Appendix: Limits and scaling of the aging guard band for FinFET ring oscillators of 11 and 101 stages

1. Model and conventions

A ring of N equal inverting stages has the period 2 Σ tᵢ, where tᵢ is the delay of stage i averaged over its two edges. Each stage is described by one effective threshold magnitude. Its delay follows the alpha-power law

tᵢ = K V/(V − Vt − xᵢ)^α,   (1)

where V is the supply voltage, Vt the threshold before aging, xᵢ ≥ 0 the threshold shift and K a constant that aging leaves unchanged. With the overdrive U = V − Vt, the derivative of ln tᵢ with respect to xᵢ at xᵢ = 0 is α/U. To first order in xᵢ/U, the relative increase of the period is therefore

g = [α/(NU)] Σ xᵢ.   (2)

A one-way path of N such stages has the same relative increase, because the factor 2 in the period cancels.

The shift of a stage is a sum of steps, one for each charged trap. The number of charged traps is Poisson distributed, the steps are exponentially distributed with mean η, and all traps and stages are independent. If M is the mean shift of a stage, its mean trap number is M/η. The second moment of a step is 2η², so the variance of xᵢ is (M/η)·2η² = 2ηM.

The guard band G is the smallest value that g exceeds with probability at most p. The probability is labelled by a number z through

p = ½ erfc(z/√2).   (3)

Thus z is the one-sided normal quantile of the accepted tail. It remains a label for p when the distribution of g is not normal.

The numbers below belong to a model FinFET ring with assumed parameters: V = 0.75 V, Vt = 0.30 V, α = 1.3, M = 20 mV, η = 4 mV and z = 3. They give U = 0.450 V, p = 0.00135 and M/η = 5.00 traps per stage on average.

2. Dimensional analysis

The band depends on three voltages, U, M and η, and on the pure numbers α, N and z. Dimensional analysis leaves two voltage ratios, so that G is a function of M/U, η/U, α, N and z.

The linear law (2) reduces this further. The sum of independent Poisson numbers is Poisson distributed, so the whole ring holds a Poisson number of traps with mean

Λ = NM/η.   (4)

Let Y = Σ xᵢ/η be the total shift in units of the mean step. Its distribution contains Λ as its one parameter. If q(Λ, z) is the smallest y with P(Y > y) ≤ p, then

G = [αη/(NU)] q(Λ, z).   (5)

Six arguments have become a prefactor and a function of two variables. At fixed M, the step η and the stage number N enter through the ratio η/N alone. The shorter ring with mean step η thus has the same band as the longer ring with mean step 36.7 mV. For equal η, the two rings have Λ = 55.0 and Λ = 505.

3. The tail probability as an integral

A sum of n unit exponential steps exceeds y when a unit-rate Poisson process has fewer than n events in the interval from 0 to y. Let A and B be independent Poisson numbers with means Λ and y, and let D = A − B. Then P(Y > y) = P(D ≥ 1). The generating function of D is

E[w^D] = exp[Λ(w − 1) + y(1/w − 1)].   (6)

For y > Λ, take w = ρ exp(iθ) with ρ = √(y/Λ) > 1. The probability of D = k is the average of E[w^D] w⁻ᵏ over θ. Summing w⁻ᵏ over k ≥ 1 gives 1/(w − 1), and the real part yields

P(Y > y) = (1/π) ∫₀^π exp[−Λ − y + 2√(Λy) cos θ] (ρ cos θ − 1)/(1 + ρ² − 2ρ cos θ) dθ.   (7)

This holds for every Λ > 0 and y > Λ. It supplies the tail probabilities quoted below.

4. Many traps: the Gaussian limit and its corrections

The cumulant generating function of Y is Λs/(1 − s) for s < 1. Its first four cumulants are Λ, 2Λ, 6Λ and 24Λ. The skewness is therefore γ₁ = 3/√(2Λ) and the excess kurtosis is γ₂ = 6/Λ. Apart from an atom of weight exp(−Λ) at zero, Y has a density. The Cornish–Fisher expansion at fixed z then gives, for large Λ,

(q − Λ)/√(2Λ) = z + (z² − 1)γ₁/6 + (z³ − 3z)γ₂/24 − (2z³ − 5z)γ₁²/36 + …

Inserting the cumulants cancels the cubic terms and leaves

q = Λ + z√(2Λ) + (z² − 1)/2 − z/[4√(2Λ)] + O(1/Λ).   (8)

The first two terms, put into (5), are the Gaussian guard band

G = (α/U)[M + z√(2ηM/N)].   (9)

The third term adds αη(z² − 1)/(2NU). It does not depend on M, and it is positive for z > 1. The first three terms combine into

q ≈ (√Λ + z/√2)² − ½.   (10)

The contributions to the band in percent of the fresh period are as follows.

Shorter ring, N = 11:
  mean shift: 5.78
  Gaussian spread: 3.31
  skewness term: 0.420
  all four terms of (8): 9.50

Longer ring, N = 101:
  mean shift: 5.78
  Gaussian spread: 1.09
  skewness term: 0.0458
  all four terms of (8): 6.91

A small skewness term in G can still matter for the tail. If the band is set by (9), equation (7) gives an exceedance probability of 0.00342 for the shorter ring and 0.00195 for the longer one. These are 2.53 and 1.45 times the intended p.

5. Few traps

For small Λ the ring mostly holds no trap. The probability of at least one trap is 1 − exp(−Λ). If this does not exceed p, the quantile is zero. The boundary lies at

Λ₀ = −ln(1 − p).   (11)

Above Λ₀, but still for small Λ, the terms with one and two traps give

P(Y > y) = exp(−Λ − y)[Λ + Λ²(1 + y)/2 + …]
         = Λ exp(−y)[1 + Λ(y − 1)/2 + …].

Setting this equal to p and writing ℓ = ln(Λ/p), one finds

q = ℓ + Λ(ℓ − 1)/2 + …,   (12)

provided that ℓ > 0 and Λ(1 + ℓ) is small. The band is now set by the size of one rare step, and it depends on M through a logarithm.

As an example, take the shorter ring at an assumed early mean shift of 0.02 mV. Then Λ = 0.0550 and (12) gives q = 3.78, whereas the Gaussian expression Λ + z√(2Λ) gives 1.05. The Gaussian band is too small by a factor of 3.60. The boundary (11) corresponds for this ring to a mean shift of 4.91 × 10⁻⁴ mV.

6. Small and large values of each parameter

Stage number N. For N → ∞ at fixed M and η, G tends to αM/U. The leading correction falls as N^(−1/2) and the next one as 1/N. The Gaussian spread terms of the two rings differ by the factor √(101/11) = 3.03. For small N, the regime depends on Λ: a single stage is already in the many-trap regime if M/η is large enough, and a long ring is in the few-trap regime if NM/η is small.

Mean shift M. As M grows at fixed η and N, the mean term grows as M and the spread as √M. As M falls, the square-root term first overtakes the mean, then the logarithmic law (12) takes over, and below M = ηΛ₀/N the band is zero. Growth of M is also limited by the linear delay law, as treated in section 7.

Mean step η. For η → 0 at fixed M, the threshold shift becomes deterministic and

G = (αM/U){1 + z√[2η/(NM)] + (z² − 1)η/(2NM) + …}.   (13)

For large η at fixed M, the traps become rare. The variance still grows in proportion to η, but the quantile is zero once η ≥ NM/Λ₀. A Gaussian band would continue to grow as √η there.

Tail label z. At z = 0 the band is set by the median, and (8) gives q = Λ − ½ + O(1/Λ). The median band is smaller than the mean increase by αη/(2NU) to this order. At z = 1 the skewness term vanishes.

For large z at fixed Λ, the tail departs from the Gaussian form. Since ρ^D ≥ 1 whenever D ≥ 1, P(D ≥ 1) is at most E[ρ^D]. With ρ = √(y/Λ), this gives for y > Λ

P(Y > y) ≤ exp[−(√y − √Λ)²],

and hence

q ≤ [√Λ + √ln(1/p)]².   (14)

A ring with at least one trap exceeds y whenever its first step does, so that P(Y > y) ≥ [1 − exp(−Λ)] exp(−y). For p < 1 − exp(−Λ) this gives q ≥ ln{[1 − exp(−Λ)]/p}. Both bounds divided by ln(1/p) tend to 1 as p → 0. From (3), ln(1/p) divided by z²/2 also tends to 1. Thus q grows as z²/2 at fixed Λ, whereas the Gaussian quantile grows as z.

The correction follows from the density of Y for y > 0. Summing over trap numbers gives exp(−Λ − y)√(Λ/y) I₁(2√(Λy)), where I₁ is the modified Bessel function. Its large-argument form gives ln P(Y > y) = −(√y − √Λ)² + O(ln y), and therefore

q = ln(1/p) + 2√[Λ ln(1/p)] + O(ln ln(1/p)).   (15)

For the shorter ring at the chosen z, the upper bound (14) is q = 99.7, against 90.4 from (8).

Overdrive U and exponent α. Within (2), G is proportional to α/U. The next order in the shift sets limits on both, and these follow next.

7. Curvature of the delay law

Equation (1) requires xᵢ < U. The moments in this section belong to its quadratic Taylor polynomial,

tᵢ/tᵢ(0) − 1 = (α/U)[xᵢ + (α + 1)xᵢ²/(2U)].   (16)

The mean of xᵢ² is M² + 2ηM. The covariance of xᵢ and xᵢ² is the third cumulant plus twice the product of the first two, which is 6η²M + 4ηM². To first order in 1/U inside the braces, the Gaussian band becomes

G = (α/U){M[1 + (α + 1)(M + 2η)/(2U)] + z√(2ηM/N)[1 + (α + 1)(2M + 3η)/(2U)]}.   (17)

Both relative corrections are independent of N. A longer ring averages out random differences between stages, but it does not average out the mean curvature. In the model the correction is 7.16 % of the mean term and 13.3 % of the spread term.

The curvature correction to the mean equals the linear mean term at U = (α + 1)(M + 2η)/2, or 32.2 mV here. The linear law needs U to be large compared with this value and with the corresponding spread value (α + 1)(2M + 3η)/2, which is 59.8 mV. For α → 0 the relative mean correction tends to (M + 2η)/(2U). For large α it grows in proportion to α. It equals 1 at α = 2U/(M + 2η) − 1, which is 31.1 in the model.

8. Crossovers

Mean against spread. The first two terms of (8) are equal at

Λ = 2z², or N = 2z²η/M.   (18)

This is 3.60 stages in the model. Both rings lie above it, so the mean shift is their largest contribution. At fixed N, the same crossover lies at M = 6.55 mV for the shorter ring and 0.713 mV for the longer one.

Gaussian against skewed spread. For z > 1, the skewness term is a fraction δ of the Gaussian spread at

Λ = (z² − 1)²/(8z²δ²).   (19)

For an assumed tolerance δ = 0.1, this is Λ = 88.9, or 17.8 stages. The shorter ring lies below this boundary and the longer ring above it. The condition that NM/η be large thus acquires a scale which depends on z and on the tolerance.

Width of the square-root regime. A band that is both dominated by its spread and nearly Gaussian needs Λ below (18) and well above (19) with δ = 1. The ratio of these two limits is 16z⁴/(z² − 1)², which is 20.2 here. The pure law G ∝ √M therefore has a bounded window between the logarithmic and the linear regimes.

9. Lifetime projection

Let the mean shift follow an assumed power law M(t) = M(t/t₀)ⁿ with n = 0.2, where t₀ is the time at which it equals the value M used above. Let the allowed period increase be fixed at an assumed 9 %, written g_b. The lifetime t_b is the time at which a fraction p of the rings lies above g_b. All other parameters are constant in time, and the linear law (2) is used.

The mean shift that would use the whole allowance without variability is B = g_b U/α. With Λ_B = NB/η, setting (10) equal to Λ_B gives the allowed mean shift

M_b = (η/N)[√(Λ_B + ½) − z/√2]²,   (20)

when the bracket is positive and NM_b/η is large. The lifetime is t_b = t₀(M_b/M)^(1/n).

For N → ∞ the lifetime tends to t_∞ = t₀(B/M)^(1/n). Expansion of (20) for large Λ_B gives

t_b/t_∞ = 1 − (z/n)√(2/Λ_B) + ….   (21)

The correction term reaches 1 at Λ_B = 2z²/n². Measured in trap number, this lifetime crossover is larger than (18) by 1/n². In the model it lies at N = 57.8 stages, between the two rings. The shorter ring is thus outside the range of the expansion (21), and (20) is used directly.

The model results are:
  N = 11: M_b = 18.7 mV and t_b/t₀ = 0.705
  N = 101: M_b = 26.6 mV and t_b/t₀ = 4.19
  N → ∞: M_b = 31.2 mV and t_b/t₀ = 9.17

With the same devices and the same allowance, the longer ring has 5.94 times the lifetime of the shorter one.

The lifetime rises with the stage number towards a limit that is the same for all three mean steps, and at a given N it is shorter for the larger step. Plotted is t_b/t₀ from (20) for η = 2, 4 and 8 mV, with M = 20 mV, z = 3, n = 0.2 and g_b = 9 % held fixed. Since η and N enter through η/N alone, the curves are copies of one another, shifted along the logarithmic axis.

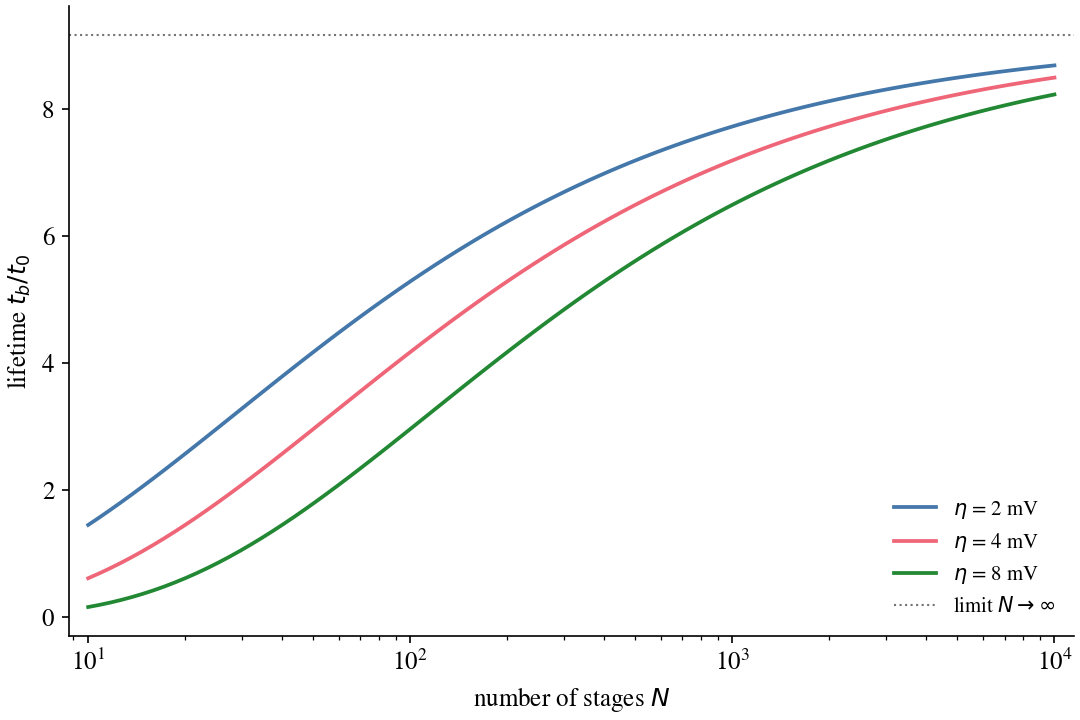

The same scaling governs the transfer of a band between rings. Suppose that the band of the longer ring at t₀, as given by (8), is applied to the shorter ring. In units of its own total shift, the limit is then y = q(Λ₂, z)N₁/N₂, where the indices 1 and 2 denote the shorter and the longer ring. Equation (7) gives an exceedance probability of 0.151 instead of p = 0.00135. A band from the longer ring must therefore be rescaled through (5), with the Λ of the shorter ring, before it is used for a path of that length.